# The Swanson oscillator beyond its quadratic form: the $1/S$ correction for a ferromagnetic mode

## Where the assumption enters

I take one boson mode with $[a,a^\dagger]=1$, write $x=(a+a^\dagger)/\sqrt2$ and $p=(a-a^\dagger)/(i\sqrt2)$, and start from

$$H_{\rm Sw}=w\left(a^\dagger a+\tfrac12\right)+\alpha a^2+\beta a^{\dagger2},\tag{1}$$

with real energies $w$, $\alpha$ and $\beta$. The assumption I examine is that the Hamiltonian ends at second order in $a$ and $a^\dagger$. To locate it in the derivation I define

$$u=w-\alpha-\beta,\qquad \mu=\frac{\alpha-\beta}{u},\qquad \Omega=\sqrt{w^2-4\alpha\beta},$$

and require $u>0$ and $w^2>4\alpha\beta$. Since $\Omega^2=u(w+\alpha+\beta)+(\alpha-\beta)^2$, I can complete the square:

$$H_{\rm Sw}=\frac u2p^2+\frac{w+\alpha+\beta}{2}x^2+\frac i2(\alpha-\beta)(xp+px)=\frac u2(p+i\mu x)^2+\frac{\Omega^2}{2u}x^2 .$$

The operator $\rho=e^{-\mu x^2/2}$ gives $\rho p\rho^{-1}=p-i\mu x$, and therefore

$$\rho H_{\rm Sw}\rho^{-1}=H_{\rm h}=\frac u2p^2+\frac{\Omega^2}{2u}x^2 .\tag{2}$$

This is a Hermitian oscillator of inverse mass $u$. Its eigenstates $|n\rangle$, with wave functions $\varphi_n(x)$, have energies $N\Omega$, where $N=n+\tfrac12$ and $n=0,1,2,\dots$ The Hermiticity of $H_{\rm h}$ is equivalent to $\eta H_{\rm Sw}=H_{\rm Sw}^\dagger\eta$ with the metric

$$\eta=\rho^2=e^{-\mu x^2}.$$

The right and left eigenfunctions of $H_{\rm Sw}$ are $\rho^{-1}\varphi_n$ and $\rho\varphi_n$. Their Gaussian factors are $\exp[-(\Omega\mp(\alpha-\beta))x^2/2u]$, so I add a third condition, $|\alpha-\beta|<\Omega$, which makes both square integrable.

I have used the quadratic form twice. It confines the anti-Hermitian part of the Hamiltonian to a multiple of $xp+px$, which the shift of $p$ removes; this produces the Gaussian metric. It also makes the remaining operator harmonic; this produces the equal spacing $\Omega$. I therefore have to re-examine both the levels and the metric when higher terms are present.

## The terms that the spin supplies

I model the uniform mode of an anisotropic ferromagnet as one rigid spin of length $S$, in units of $\hbar$, with no coupling to other modes:

$$H=Z(S-S_z)+\frac{A_xS_x^2+A_yS_y^2}{2S}.\tag{3}$$

The Zeeman energy $Z$ is positive and the anisotropy energies $A_x$ and $A_y$ are non-negative, so the classical minimum lies along $+z$. I hold these three energies fixed as $S$ grows and abbreviate

$$\epsilon=\frac1{2S},\qquad K=\frac{A_x+A_y}{2},\qquad g=\frac{A_x-A_y}{4}.$$

With $S_\pm=S_x\pm iS_y$, the anisotropy term is $\epsilon K[S(S+1)-S_z^2]+\epsilon g(S_+^2+S_-^2)$. The Dyson–Maleev mapping, in the convention I use, is

$$S_z=S-\hat m,\qquad S_-=\sqrt{2S}\,a^\dagger,\qquad S_+=\sqrt{2S}\,(1-\epsilon\hat m)\,a,\qquad \hat m=a^\dagger a .$$

I write $m$ for the eigenvalues of $\hat m$ and keep $n$ for the level index. Using $a\hat m=(\hat m+1)a$, I obtain

$$H=Z\hat m+K\left(\tfrac12+\hat m-\epsilon\hat m^2\right)+g\,a^{\dagger2}+g\,(1-\epsilon\hat m)\left[1-\epsilon(\hat m+1)\right]a^2 .\tag{4}$$

The operator $S_+$ annihilates the state $m=2S+1$ and $S_-$ raises $m$, so the states with $m>2S$ span an invariant subspace. The matrix of (4) is thus block triangular, and the block $0\le m\le2S$ represents the spin.

I define the quadratic part by normal ordering. With $\hat m^2=\hat m+a^{\dagger2}a^2$, equation (4) becomes $H=\tfrac12(K-w)+H_{\rm Sw}+V$, where

$$w=Z+K(1-\epsilon),\qquad \alpha=g(1-\epsilon),\qquad \beta=g,\tag{5}$$

$$V=-\epsilon K\,a^{\dagger2}a^2-2\epsilon\alpha\,a^\dagger a^3+\epsilon^2g\,a^{\dagger2}a^4 .\tag{6}$$

The assumption is now the statement that $V$ may be dropped. But $\alpha-\beta=-\epsilon g$, so the non-Hermitian part of $H_{\rm Sw}$ is of the same order in $\epsilon$ as the quartic terms of $V$.

As $\epsilon\to0$, the parameters $w$ and $\Omega$ tend to

$$w_0=Z+K,\qquad \Omega_0=\sqrt{w_0^2-4g^2}=\sqrt{(Z+A_x)(Z+A_y)},$$

while $u=Z+A_y-\epsilon(K-g)$ stays positive for small $\epsilon$ and $\alpha-\beta$ tends to zero. The three conditions of the first section therefore hold for sufficiently large $S$.

## The first correction to the levels

I expand in $\epsilon$ at fixed $n$. After the transformation (2) the operator to be treated is $H_{\rm h}+\rho V\rho^{-1}$. Because $H_{\rm h}$ is Hermitian and its levels are non-degenerate, projecting the first-order eigenvalue equation on $\langle n|$ gives

$$\delta E_n=\langle n|\rho V\rho^{-1}|n\rangle ,$$

whether or not the perturbation is Hermitian. The sextic term in (6) and the second-order effect of the quartic terms each carry $\epsilon^2$, so I need the diagonal elements of the two quartic operators.

Let $b$ be the lowering operator of $H_{\rm h}$, so that $x=\sqrt{u/2\Omega}\,(b+b^\dagger)$ and $ip=\sqrt{\Omega/2u}\,(b-b^\dagger)$. The transformed boson operators are

$$\tilde a=\rho a\rho^{-1}=\frac{(1+\mu)x+ip}{\sqrt2}=\frac{(w-2\beta+\Omega)\,b+(w-2\beta-\Omega)\,b^\dagger}{2\sqrt{u\Omega}},$$

$$\bar a=\rho a^\dagger\rho^{-1}=\frac{(1-\mu)x-ip}{\sqrt2}=\frac{(w-2\alpha-\Omega)\,b+(w-2\alpha+\Omega)\,b^\dagger}{2\sqrt{u\Omega}}.$$

They obey $[\tilde a,\bar a]=1$. For two auxiliary numbers $s$ and $t$ I write $s\bar a+t\tilde a=Pb+P'b^\dagger$. In the product of the two coefficients $u$ cancels:

$$Q=PP'=\frac{w\,st-\alpha s^2-\beta t^2}{\Omega}.$$

The Baker–Campbell–Hausdorff formula, for operators whose commutator is a number, gives $e^{s\bar a}e^{t\tilde a}=e^{(Q-st)/2}\,e^{P'b^\dagger}e^{Pb}$. Expanding the last two exponentials between number states, I find

$$\langle n|e^{s\bar a}e^{t\tilde a}|n\rangle=e^{(Q-st)/2}\left[1+nQ+\tfrac14n(n-1)Q^2+\dots\right],$$

where the bracket is the Laguerre polynomial $L_n(-Q)$. The part of fourth degree in $s$ and $t$ is

$$\tfrac14\left(N^2+\tfrac14\right)Q^2-\tfrac12NQ\,st+\tfrac18s^2t^2 .$$

Multiplying its $s^2t^2$ coefficient by $2!\,2!$ and its $st^3$ coefficient by $3!$ gives

$$\langle n|\bar a^2\tilde a^2|n\rangle=\left(N^2+\tfrac14\right)\frac{w^2+2\alpha\beta}{\Omega^2}-\frac{2Nw}{\Omega}+\frac12,\tag{7}$$

$$\langle n|\bar a\,\tilde a^3|n\rangle=-\frac{3\beta}{\Omega}\left[\left(N^2+\tfrac14\right)\frac w\Omega-N\right].\tag{8}$$

Both elements are multiplied by $\epsilon$ in (6), so to first order I may set $w=w_0$, $\alpha=\beta=g$ and $\Omega=\Omega_0$ in them. The correction to the Swanson level is

$$\delta E_n=-\epsilon\left[\chi\left(N^2+\tfrac14\right)-\frac{2Kw_0-6g^2}{\Omega_0}\,N+\frac K2\right],\tag{9}$$

$$\chi=\frac{K(w_0^2+2g^2)-6g^2w_0}{\Omega_0^2}=K-\frac{6g^2Z}{\Omega_0^2}.$$

The Swanson spacing has a first-order part of its own through (5), namely $\Omega=\Omega_0+\epsilon\kappa_2+O(\epsilon^2)$. When $n$ rises by one, $N^2$ rises by $2n+2$. The spacing $\Delta_n=E_{n+1}-E_n$ is therefore

$$\Delta_n=\Omega_0+\epsilon\left(\kappa_2+\kappa_4-2n\chi\right)+O(\epsilon^2),\tag{10}$$

$$\kappa_2=-\frac{Kw_0-2g^2}{\Omega_0},\qquad \kappa_4=\frac{2Kw_0-6g^2}{\Omega_0}-2\chi .$$

The quadratic truncation keeps $\kappa_2$. It misses the shift $\epsilon\kappa_4$ of the lowest spacing and the step $-2\epsilon\chi$ from each spacing to the next.

I can check (10) at $g=0$, where (4) is diagonal and gives $\Delta_n=w_0-\epsilon K(2n+1)$ directly. In that case $\chi=K$, $\kappa_2=-K$ and $\kappa_4=0$, and (10) returns the same spacing.

To isolate the effect of $\alpha\neq\beta$ on the Swanson spectrum, I compare (1) with the Hermitian oscillator in which both coefficients are replaced by their mean. The two values of $\Omega^2$ differ by $(\alpha-\beta)^2=\epsilon^2g^2$, so the spacings differ at leading order by

$$\delta_{\rm nH}=\frac{\epsilon^2g^2}{2\Omega_0}.\tag{11}$$

This is one order higher in $\epsilon$ than the correction (9).

## The first correction to the metric

From (5), $\mu=-\epsilon g/(Z+A_y)+O(\epsilon^2)$, so the Gaussian metric expands as

$$\eta=1+\frac{\epsilon g}{Z+A_y}\,x^2+O(\epsilon^2).$$

Since $\rho$ differs from unity at order $\epsilon$, I have $\rho V\rho^{-1}=V+O(\epsilon^2)$. The term $-2\epsilon g\,a^\dagger a^3$ thus survives the transformation without its adjoint. For $g\ne0$ the Gaussian metric does not make the full Hamiltonian Hermitian at first order.

I look instead for a metric $\eta_S$ that is diagonal in $m$, with entries $\eta_m$. The off-diagonal elements of (4) are

$$H_{m+2,m}=g\sqrt{(m+1)(m+2)},\qquad H_{m,m+2}=(1-\epsilon m)\left[1-\epsilon(m+1)\right]H_{m+2,m}.$$

The condition $\eta_SH=H^\dagger\eta_S$ becomes $\eta_{m+2}=(1-\epsilon m)[1-\epsilon(m+1)]\,\eta_m$. With the normalisation $\eta_0=\eta_1=1$ its solution is

$$\eta_m=\prod_{k=0}^{m-1}(1-\epsilon k),\qquad \eta_S=1-\frac\epsilon2\,a^{\dagger2}a^2+O(\epsilon^2),\tag{12}$$

where the expansion is at fixed $m$. The entries are positive for $m\le2S$ and vanish above, so $\eta_S$ is a positive metric on the spin block. Its first-order term is quartic in the boson operators, whereas that of $\eta$ is quadratic.

On the spin block, $H'=\eta_S^{1/2}H\eta_S^{-1/2}$ is the real symmetric matrix with elements

$$H'_{m,m}=Zm+K\left(\tfrac12+m-\epsilon m^2\right),\qquad H'_{m,m+2}=\epsilon g\sqrt{(m+1)(m+2)(2S-m)(2S-m-1)} .\tag{13}$$

These are the elements of (3) between the normalised states with $S_z=S-m$, so diagonalising (13) tests the expansion independently of the boson calculation.

## The size in a model ferromagnet

I take a model platelet with its normal along $x$ and a field $B_0$ in its plane. I assume a demagnetising factor of 1 along $x$ and 0 in the plane, no crystal anisotropy, a saturation magnetisation with $\mu_0M_s$ = 0.2 T, a Landé factor $g_L$ = 2, and $B_0$ = 0.1 T. All the numbers below belong to this model.

A platelet of volume $\mathcal V$ has $M_s\mathcal V=g_L\mu_BS$. Its demagnetising energy $\tfrac12\mu_0M_x^2\mathcal V$, with $M_x^2=M_s^2S_x^2/S^2$, has the form used in (3), and

$$Z=g_L\mu_BB_0,\qquad A_x=g_L\mu_B\,\mu_0M_s,\qquad A_y=0,\qquad \chi=\frac{A_x(4Z+A_x)}{8(Z+A_x)}>0 .$$

Dividing energies by Planck's constant $h$, I get $Z/h$ = 2.80 GHz, $A_x/h$ = 5.60 GHz and $\Omega_0/h$ = 4.85 GHz. The first-order coefficients are $\kappa_2/h$ = −2.42 GHz, $\kappa_4/h$ = 1.24 GHz and $\chi/h$ = 1.40 GHz.

To test (10), I keep these values of $Z$ and $A_x$ and diagonalise (13) for three small spins. For each scaled quantity $f$ in the table I extrapolate to $\epsilon=0$ along the parabola through the three points, which gives $(8f_{40}-6f_{20}+f_{10})/3$, the index being $S$.

| Source | $(\Delta_0-\Omega_0)/\epsilon Z$ | $(\Delta_0-\Delta_1)/\epsilon Z$ |
|---|---|---|
| Matrix (13), $S=10$ | -0.4253 | 1.0204 |
| Matrix (13), $S=20$ | -0.4239 | 1.0099 |
| Matrix (13), $S=40$ | -0.4233 | 1.0049 |
| Extrapolated to $\epsilon=0$ | -0.423 | 1.000 |
| Equation (10) | -0.423 | 1.000 |
| Quadratic truncation, first order | -0.866 | 0 |

The extrapolated values agree with (10). In this model the quartic terms cancel about half of the $1/S$ shift of the lowest spacing contained in $H_{\rm Sw}$, so the truncation gives about twice the correct shift.

I compare the three lowest spacings of the matrix (13), shown as points for the three spins of the table, with the first-order lines from (10) and from the quadratic truncation, as functions of $\epsilon$ at fixed $Z/h$ = 2.80 GHz, $A_x/h$ = 5.60 GHz and $A_y=0$. All the lines start from $\Omega_0/h$ = 4.85 GHz, but those of (10) fan out with the step $2\epsilon\chi/h$, and the points follow them up to terms of order $\epsilon^2$. The truncation gives a single line for every $n$, which passes between $\Delta_0$ and $\Delta_1$.

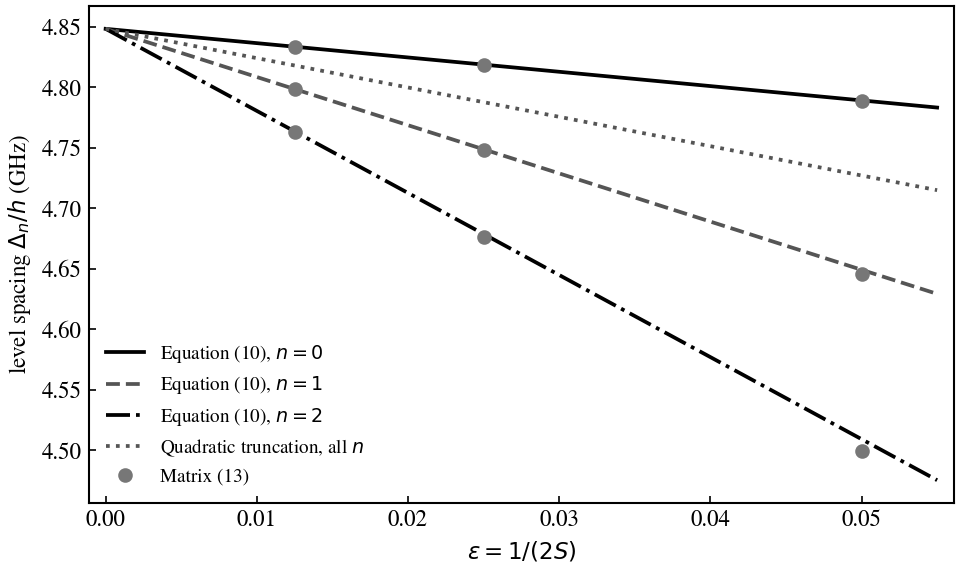

For the magnet itself I assume three spin lengths, each of which satisfies the three conditions of the first section. The columns give the metric parameter, the correction to the lowest Swanson spacing, the step between successive spacings, and the non-Hermitian contribution (11).

| $S$ | $\mathcal V$ (nm³) | $\mu$ | $\epsilon\kappa_4/h$ (Hz) | $2\epsilon\chi/h$ (Hz) | $\delta_{\rm nH}/h$ (Hz) |
|---|---|---|---|---|---|
| 1 × 10⁴ | 1170 | −2.50 × 10⁻⁵ | 6.21 × 10⁴ | 1.40 × 10⁵ | 0.505 |
| 1 × 10⁶ | 1.17 × 10⁵ | −2.50 × 10⁻⁷ | 621 | 1400 | 5.05 × 10⁻⁵ |
| 1 × 10⁸ | 1.17 × 10⁷ | −2.50 × 10⁻⁹ | 6.21 | 14.0 | 5.05 × 10⁻⁹ |

For the middle row, restoring $V$ raises the lowest spacing by a fraction 1.28 × 10⁻⁷ of $\Omega_0$, and this fraction scales as $1/S$. The same correction is 1.2 × 10⁷ times the contribution of $\alpha\ne\beta$ to the spacing.

The part of the correction that depends on the level is, relative to $\Omega_0$, equal to $-(n/S)(\chi/\Omega_0)$, with $\chi/\Omega_0$ = 0.289. The first-order departure from equal spacing is therefore set by $n/S$. Its magnitude reaches a fraction 0.01 of $\Omega_0$ at $n/S$ = 0.0346, which for the middle row is $n$ = 3.5 × 10⁴.